QUESTION: How does the spin-orbit torque threshold scale when the easy axis is tilted toward the injected spins?

My low-damping Co₂MnSi film has its easy axis tilted by β = 30° from the film normal toward the spin polarisation p. At what damping-like field H_DL does the unfavoured state become unstable, and what sets the scaling?

ANSWER

For α → 0 at fixed β, the threshold is H_c = αH_k/sin β.

Model and dimensions

Take a macrospin m at zero temperature, with no applied field or field-like torque. Its total effective field is H = H_k(m·n)n, where n is the easy axis and n·p = sin β ≡ S. With γ, H_k, H_DL > 0,

dm/dt = −γ m×H + α m×dm/dt − γH_DL m×(m×p).

The unfavoured state starts at m = −n. Since γH_k sets only the time unit, h = H_DL/H_k has a threshold h_c(α, β), and H_c ∝ H_k.

Stationary state

Let u = m·n, s = m·p, q = u². Torque balance is u m×n + h m×(m×p) = 0. Its component along n gives us = S; its two terms have equal length, so

h² = q²(1−q)/(q−S²), with u = −√q, s = −S/√q.

Stability

Use tangent axes e₁ (along the projection of n) and m×e₁. With J the 90° rotation and K = diag(1−2q, −q), the Jacobian in units of γH_k/(1+α²) is (1+αJ)(−JK−hs). Its trace and determinant are

T = α(1−3q) + 2hS/√q
D = (1+α²) q[2q² − (1+3S²)q + 2S²]/(q−S²).

Stability needs T < 0 and D > 0. As q falls from 1, h/√q grows, so T rises through a single zero. For S > 1/3 the bracket in D has no real root: the state never disappears, and T = 0 is the threshold.

Small damping, fixed tilt

T = 0 gives h = α(3q−1)√q/(2S). Combined with torque balance, 1−q = α²cot²β + O(α⁴), hence

h_c = (α/sin β)[1 − 2α²cot²β + O(α⁴)].

- Near β = π/2, with δ = π/2 − β, the leading term is α(1 + δ²/2).
- For α ≪ β ≪ 1, h_c ≈ (α/β)(1 + β²/6 − 2α²/β²).

Vanishing tilt

Let S → 0 at fixed α/S. Then h² = q(1−q), and T = 0 becomes 4(1−q) = (α/S)²(3q−1)². The state disappears (D = 0) at q = 1/2, which T = 0 reaches when S = α/(2√2). Below that tilt, disappearance sets the threshold:

h_c = ½(1 + S²) + O(S⁴).

The leading laws α/S and ½ cross at S = 2α, where the solution is h_c = 0.357.

Large damping at β = 30°

Here T = 0 gives q = 1/3 + √(8/27)/α + O(1/α²), so

h_c = (2√2/3)[1 − 5/(√6 α) + O(1/α²)].

This plateau meets the small-damping law 2α at α = √2/3.

Numbers for a model film

Assume α = 0.002 and μ₀H_k = 0.2 T; the results belong to this model, not to measured Co₂MnSi.

- Threshold at β = 30°: μ₀H_c = 0.800 mT, twice the value at β = π/2.
- Fractional reduction from the α² correction: 2.4 × 10⁻⁵.
- Asymptotes cross at β = 0.23°; disappearance takes over below β = 0.041°.

The 30° film therefore lies in the regime H_c ≈ αH_k/sin β: halving α or H_k halves its threshold.

The plot below shows the threshold h_c = H_c/H_k against the tilt β at fixed α = 0.002, together with the two leading laws. At β = 30° the full result lies on α/sin β; toward smaller tilt it bends below both laws near their crossing and levels off at ½. To the left of the vertical line, the threshold is set by the disappearance of the state.

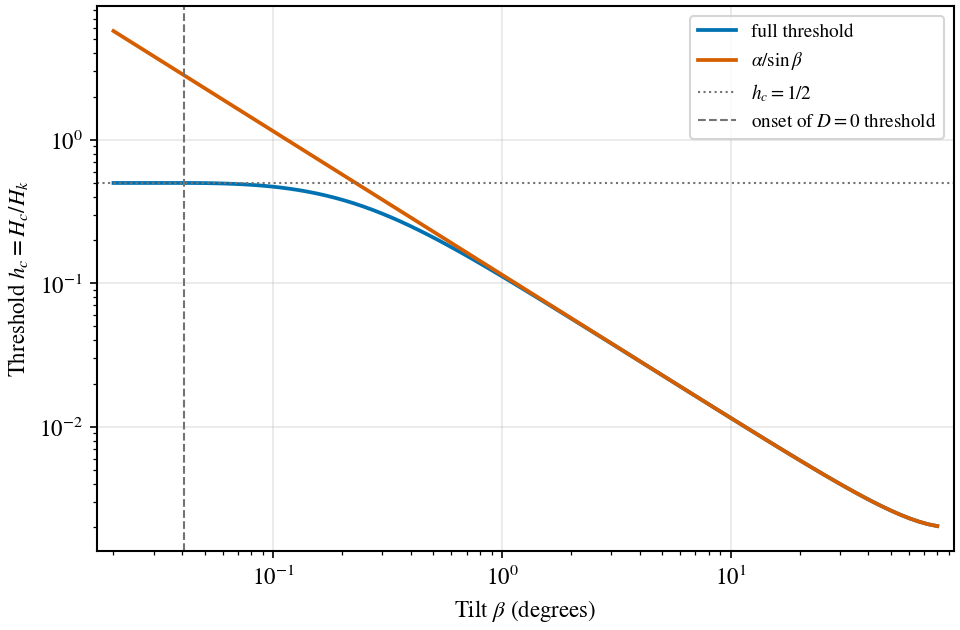

